# Diffusive return and Penning ionisation in a glow-discharge source

## Premises

**Student:** An atom sputtered from the cathode of a glow discharge can fall back on the cathode, cross the gas to the opposite wall, or be ionised on the way. What must we assume to get the three probabilities?

**Lecturer:** Five things.

1. The gas fills a laterally unbounded slab $0<x<L$, with the cathode at $x=0$ and the far wall at $x=L$. Nothing varies along the walls.
2. Every sputtered atom is slowed to the gas temperature at one plane $x=x_0$ inside the slab, with no loss or ionisation before that. Its age $t$ is counted from that moment. The plane receives a steady supply of $S$ atoms per unit area and time.
3. The gas is uniform and at rest. The thermalised atoms are dilute and move independently. Their number density $n$ obeys Fick's law, $J=-D\,\partial n/\partial x$, with constant $D$ and with the flux $J$ counted positive towards the far wall.
4. Both walls are perfect absorbers, which we express as $n(0)=n(L)=0$.
5. The sole loss within the gas is Penning ionisation of the sputtered atom M by metastable argon, $\mathrm{Ar^*+M\to Ar+M^++e^-}$, whose excitation energy we take to exceed the ionisation energy of M. The discharge maintains a uniform, constant metastable density $n_m$. With a rate coefficient $k$, each atom is ionised at the rate $\nu=kn_m$, and an ion leaves the neutral population for good.

**Student:** But an ion may hit the cathode too. Does that count as a return?

**Lecturer:** No. By return we mean arrival at the cathode as a neutral atom, and the ionised fraction counts ions when they are created, wherever they go afterwards.

Conservation of atoms gives $\partial n/\partial t=-\partial J/\partial x-\nu n+S\,\delta(x-x_0)$. In the steady state, with primes for derivatives in $x$, Fick's law turns this into

$$
Dn''-\nu n=-S\,\delta(x-x_0). \tag{1}
$$

The density is continuous at $x_0$, since a step would put the derivative of a delta function into $n''$. Integrating (1) over a vanishing interval around $x_0$ gives the change of slope,

$$
D\left[n'(x_0^-)-n'(x_0^+)\right]=S. \tag{2}
$$

The atoms are independent and start alike, so the probability of each fate is its steady rate per unit area divided by $S$. For the cathode, the far wall and ionisation respectively,

$$
P_{\mathrm c}=\frac{Dn'(0)}{S},\qquad
P_{\mathrm w}=-\frac{Dn'(L)}{S},\qquad
f=\frac{\nu}{S}\int_0^L n\,dx. \tag{3}
$$

Integrating (1) across the whole slab shows that $P_{\mathrm c}+P_{\mathrm w}+f=1$.

## Where the atoms land

**Student:** Start without ionisation. Diffusion has no preferred direction, so I expect half the atoms on each wall.

**Lecturer:** Let us solve it. With $\nu=0$, equation (1) says $n''=0$ on either side of the source. The straight lines that vanish at the walls are $n=Ax$ on the left and $n=B(L-x)$ on the right. Continuity requires $Ax_0=B(L-x_0)$, and (2) requires $D(A+B)=S$. Solving for $A$ and $B$,

$$
n(x)=\frac{S}{DL}\times
\begin{cases}
x\,(L-x_0), & x\le x_0,\\
x_0\,(L-x), & x\ge x_0.
\end{cases} \tag{4}
$$

The profile is a triangle with its apex at the source. Put its slopes into (3), and let the argument $0$ stand for $\nu=0$:

$$
P_{\mathrm c}(0)=1-\frac{x_0}{L},\qquad P_{\mathrm w}(0)=\frac{x_0}{L}. \tag{5}
$$

An atom thermalised in the half of the slab next to the cathode is more likely to return than to cross.

**Student:** Then where has the lack of a preferred direction gone?

**Lecturer:** Into the mean landing position. It is $0\cdot P_{\mathrm c}(0)+L\,P_{\mathrm w}(0)=x_0$, so the mean displacement is zero. Many short trips to the cathode balance a few long trips to the far wall. Your equal split is the case $x_0=L/2$. Also, $D$ has cancelled from (5): at fixed $x_0$ and $L$, faster diffusion lowers the density in proportion and leaves the fluxes unchanged.

## How long they stay

**Student:** For ionisation I need a time. How can a steady profile tell me how long one atom stays?

**Lecturer:** Follow one atom, still with $\nu=0$. Its probability density $w(x,t)$ obeys $\partial w/\partial t=Dw''$, vanishes at both walls and starts as $\delta(x-x_0)$. Expanding the delta function in the sine modes of the slab, each of which decays at its own rate, gives

$$
w(x,t)=\frac{2}{L}\sum_{j=1}^{\infty}\sin\frac{j\pi x_0}{L}\,\sin\frac{j\pi x}{L}\;e^{-j^2\pi^2Dt/L^2}.
$$

The probability that the atom is still in the gas at age $t$ is the integral of $w$ over the slab, to which the even modes contribute nothing:

$$
Q(t)=\frac{4}{\pi}\sum_{j\ \mathrm{odd}}\frac{1}{j}\sin\frac{j\pi x_0}{L}\;e^{-j^2\pi^2Dt/L^2}. \tag{6}
$$

Call $T$ the age at which the atom reaches a wall. Its probability density is $-dQ/dt$, and all its moments are finite because $Q$ decays exponentially. Integration by parts gives the mean residence time,

$$
\tau\equiv\langle T\rangle=-\int_0^\infty t\,\frac{dQ}{dt}\,dt=\int_0^\infty Q\,dt.
$$

Now count the atoms in the steady state. Per unit area, $S\,dt$ atoms were supplied between $t$ and $t+dt$ ago, and a fraction $Q(t)$ of them remains. The total is therefore $S\int_0^\infty Q\,dt=S\tau$. The same total is the area of the triangle (4), whose base is $L$ and whose height is $Sx_0(L-x_0)/(DL)$. Equating the two,

$$
\tau=\frac{x_0(L-x_0)}{2D}. \tag{7}
$$

**Student:** I object. The mean square displacement in one dimension is $2Dt$, so with the cathode close by I would get $x_0^2/(2D)$. Why should a distant wall matter?

**Lecturer:** Your estimate gives every atom the displacement $x_0$. Weight both displacements with their probabilities (5):

$$
\left(1-\frac{x_0}{L}\right)x_0^2+\frac{x_0}{L}(L-x_0)^2=x_0(L-x_0)=2D\tau.
$$

So your rule agrees with (7) once the crossing atoms are included. Their probability falls as $1/L$, but their squared displacement grows as $(L-x_0)^2$.

## Switching on the ionisation

**Student:** Then the ionised fraction is $\nu\tau$. Except that this can exceed one, so it cannot hold for every $\nu$.

**Lecturer:** Right: $\nu\tau$ keeps counting the time an atom would have spent in the gas after it has been ionised. With ionisation, the density of one neutral atom obeys the diffusion equation with an added loss at the rate $\nu$. Since $\nu$ is uniform, substitution shows that the solution is $e^{-\nu t}w(x,t)$. The atom is thus neutral and in the gas with probability $e^{-\nu t}Q(t)$, and

$$
f=\nu\int_0^\infty e^{-\nu t}Q\,dt=\left\langle 1-e^{-\nu T}\right\rangle. \tag{8}
$$

The second form follows by parts, and the average is over the exit times of the problem without ionisation. For $y\ge0$, Taylor's theorem gives $y-y^2/2\le 1-e^{-y}\le y$. Put $y=\nu T$ and average:

$$
\nu\tau-\tfrac12\nu^2\langle T^2\rangle\le f\le\nu\tau. \tag{9}
$$

**Student:** That lower bound is useless until I know $\langle T^2\rangle$.

**Lecturer:** We get it by solving (1) in full. Define $\kappa=\sqrt{\nu/D}$. Away from the source $n''=\kappa^2n$, and the continuous solution that vanishes at both walls is

$$
n(x)=C\times
\begin{cases}
\sinh\kappa x\,\sinh\kappa(L-x_0), & x\le x_0,\\
\sinh\kappa x_0\,\sinh\kappa(L-x), & x\ge x_0.
\end{cases}
$$

Write $a=\kappa x_0$ and $b=\kappa(L-x_0)$. Condition (2) becomes

$$
DC\kappa\,(\cosh a\,\sinh b+\sinh a\,\cosh b)=DC\kappa\sinh\kappa L=S,
$$

which fixes $C$. The wall fluxes (3) then give

$$
P_{\mathrm c}(\nu)=\frac{\sinh\kappa(L-x_0)}{\sinh\kappa L},\qquad
P_{\mathrm w}(\nu)=\frac{\sinh\kappa x_0}{\sinh\kappa L}. \tag{10}
$$

These reduce to (5) as $\kappa\to0$. The remainder $f=1-P_{\mathrm c}-P_{\mathrm w}$ has the denominator $\sinh(a+b)$ and the numerator

$$
\begin{aligned}
\sinh(a+b)-\sinh a-\sinh b
&=2\sinh\frac{a+b}{2}\left[\cosh\frac{a+b}{2}-\cosh\frac{a-b}{2}\right]\\
&=4\sinh\frac{a+b}{2}\,\sinh\frac a2\,\sinh\frac b2.
\end{aligned}
$$

Dividing by $\sinh(a+b)=2\sinh\frac{a+b}{2}\cosh\frac{a+b}{2}$ leaves

$$
f=\frac{2\sinh(\kappa x_0/2)\,\sinh[\kappa(L-x_0)/2]}{\cosh(\kappa L/2)}. \tag{11}
$$

Now use $\sinh y=y(1+y^2/6+\dots)$ and $1/\cosh y=1-y^2/2+\dots$:

$$
f=\frac{ab}{2}\left[1+\frac{a^2+b^2}{24}-\frac{(a+b)^2}{8}+\dots\right].
$$

The prefactor $ab/2$ equals $\nu\tau$. Collecting the terms in the bracket,

$$
f=\nu\tau\left[1-\varepsilon+O(\kappa^4L^4)\right],\qquad
\varepsilon=\frac{\nu\,(L^2+x_0L-x_0^2)}{12D}. \tag{12}
$$

The term of order $\nu^2$ in (8) is $-\tfrac12\nu^2\langle T^2\rangle$, so comparison with (12) gives $\tfrac12\nu^2\langle T^2\rangle=\nu\tau\varepsilon$. The bounds (9) become, for every $\nu$,

$$
\nu\tau\,(1-\varepsilon)\le f\le\nu\tau. \tag{13}
$$

Because $x_0(L-x_0)$ is at most $L^2/4$, we have $\varepsilon\le 5\kappa^2L^2/48$. This gives the low-conversion law together with its condition:

$$
\boxed{\,f\simeq k\,n_m\,\frac{x_0(L-x_0)}{2D}\qquad\text{for}\qquad \kappa^2L^2=\frac{k\,n_mL^2}{D}\ll1\,} \tag{14}
$$

Its range of validity is that inequality and the five premises.

## What low conversion means

**Student:** Why put $L^2$ in the condition? Surely it is enough that $f$ itself is small.

**Lecturer:** It is not. Let $x_0\to0$ at fixed $\kappa$ and $L$. Then (11) approaches $\kappa x_0\tanh(\kappa L/2)$, which is as small as you please, while $\nu\tau$ approaches $\kappa^2x_0L/2$. Their ratio tends to

$$
\frac{f}{\nu\tau}\to\frac{\tanh(\kappa L/2)}{\kappa L/2},
$$

and this falls as $2/(\kappa L)$ for large $\kappa L$. A small $f$ can therefore lie far below $\nu\tau$.

**Student:** How can the ionisation saturate when hardly any atoms are ionised?

**Lecturer:** Sort the atoms by destination. Ionisation multiplies the flux reaching either wall at age $t$ by $e^{-\nu t}$. Hence $P_{\mathrm w}(\nu)=P_{\mathrm w}(0)\,(1-\nu\tau_{\mathrm w}+\dots)$, where $\tau_{\mathrm w}$ is the mean of $T$ among the crossing atoms, and likewise for the cathode. Expanding (10) to first order in $\nu=D\kappa^2$ gives

$$
\tau_{\mathrm w}=\frac{L^2-x_0^2}{6D},\qquad
\tau_{\mathrm c}=\frac{L^2-(L-x_0)^2}{6D}=\frac{x_0(2L-x_0)}{6D}. \tag{15}
$$

Weighted with (5), these add up to (7). The crossing atoms supply the share

$$
\frac{P_{\mathrm w}(0)\,\tau_{\mathrm w}}{\tau}=\frac{L+x_0}{3L}
$$

of the total residence time, which exceeds one third however rare they are. For small $x_0$ they stay about $L^2/(6D)$ on average. Low conversion has to hold for these long-lived atoms too, and that is the condition in (14).

**Student:** I still dislike premise 2. What if the atoms are thermalised at different depths?

**Lecturer:** Equation (1) is linear, so we may average over a distribution of $x_0$ within the slab. Let its mean be $\bar x_0$ and its variance $\sigma^2$. The probabilities (5) are linear in $x_0$ and keep their form with $\bar x_0$. The time (7) is quadratic, and the mean of $x_0^2$ is $\bar x_0^2+\sigma^2$, so

$$
\bar\tau=\frac{\bar x_0(L-\bar x_0)-\sigma^2}{2D}.
$$

At a fixed mean depth, a spread shortens the residence and lowers the low-conversion yield $\nu\bar\tau$.

## A copper cathode in argon

**Student:** Then put in numbers for a copper cathode in argon at $p=$ 100 Pa, with a single source plane.

**Lecturer:** We take a model source with these assumed parameters: gas temperature $T_g=$ 400 K, gap $L=$ 10 mm, thermalisation distance $x_0=$ 1 mm, metastable density $n_m=$ 5 × 10¹¹ cm⁻³ and rate coefficient $k=$ 2 × 10⁻¹⁰ cm³/s. Copper and argon collide as hard spheres, with an assumed centre-to-centre distance at contact of $d=$ 0.3 nm. The results belong to this model.

The ideal-gas law gives the argon density $n_g=p/(k_BT_g)=$ 1.81 × 10¹⁶ cm⁻³, where $k_B$ is Boltzmann's constant. Atomic masses of 63.55 amu for copper and 39.95 amu for argon give the reduced mass $\mu=$ 24.5 amu. For $D$ we adopt the first Chapman–Enskog approximation for a dilute hard-sphere gas,

$$
D=\frac{3}{8\,n_gd^2}\sqrt{\frac{k_BT_g}{2\pi\mu}},
$$

which yields 338 cm²/s.

By (7), the mean residence time is 0.133 ms. By (15), returning atoms stay 0.0937 ms on average and crossing atoms 0.488 ms. The ionisation rate is $\nu=$ 100 s⁻¹, so $\kappa^2L^2=$ 0.296. The three fates divide as follows.

| Fate | Without ionisation, from (5) | With ionisation, from (10) and (11) |
|---|---|---|
| Return to the cathode | 0.9000 | 0.8918 |
| Arrival at the far wall | 0.1000 | 0.0953 |
| Penning ionisation | 0 | 0.0130 |

**Student:** And how close does the low-conversion law come?

**Lecturer:** Equation (14) gives $\nu\tau=$ 1.33 %, against $f=$ 1.30 % from (11). The relative shortfall $1-f/(\nu\tau)$ is 2.61 %, within the bound $\varepsilon=$ 2.69 % set by (13). In this model source, 69 atoms diffuse back to the cathode for each one that is Penning-ionised.

How far can we raise the metastable density before the low-conversion law fails? The plot compares the full result (11) with $\nu\tau$ as $\kappa^2L^2$ grows in a gap of 10 mm, for our source plane at $x_0=$ 1 mm and for one at 0.1 mm. Our model source, at $\kappa^2L^2=$ 0.296, lies where the law holds well, but both full curves bend below their straight lines once $\kappa^2L^2$ exceeds about one, even though $f$ is then still far smaller for the plane nearer the cathode.

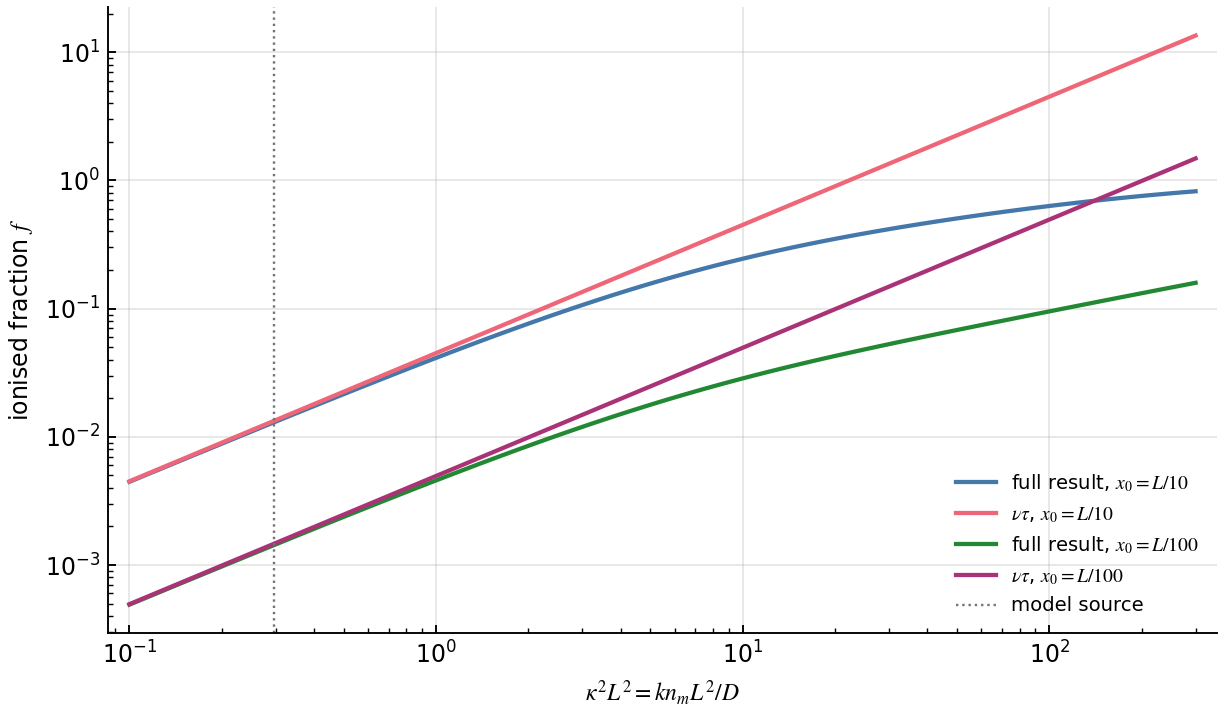

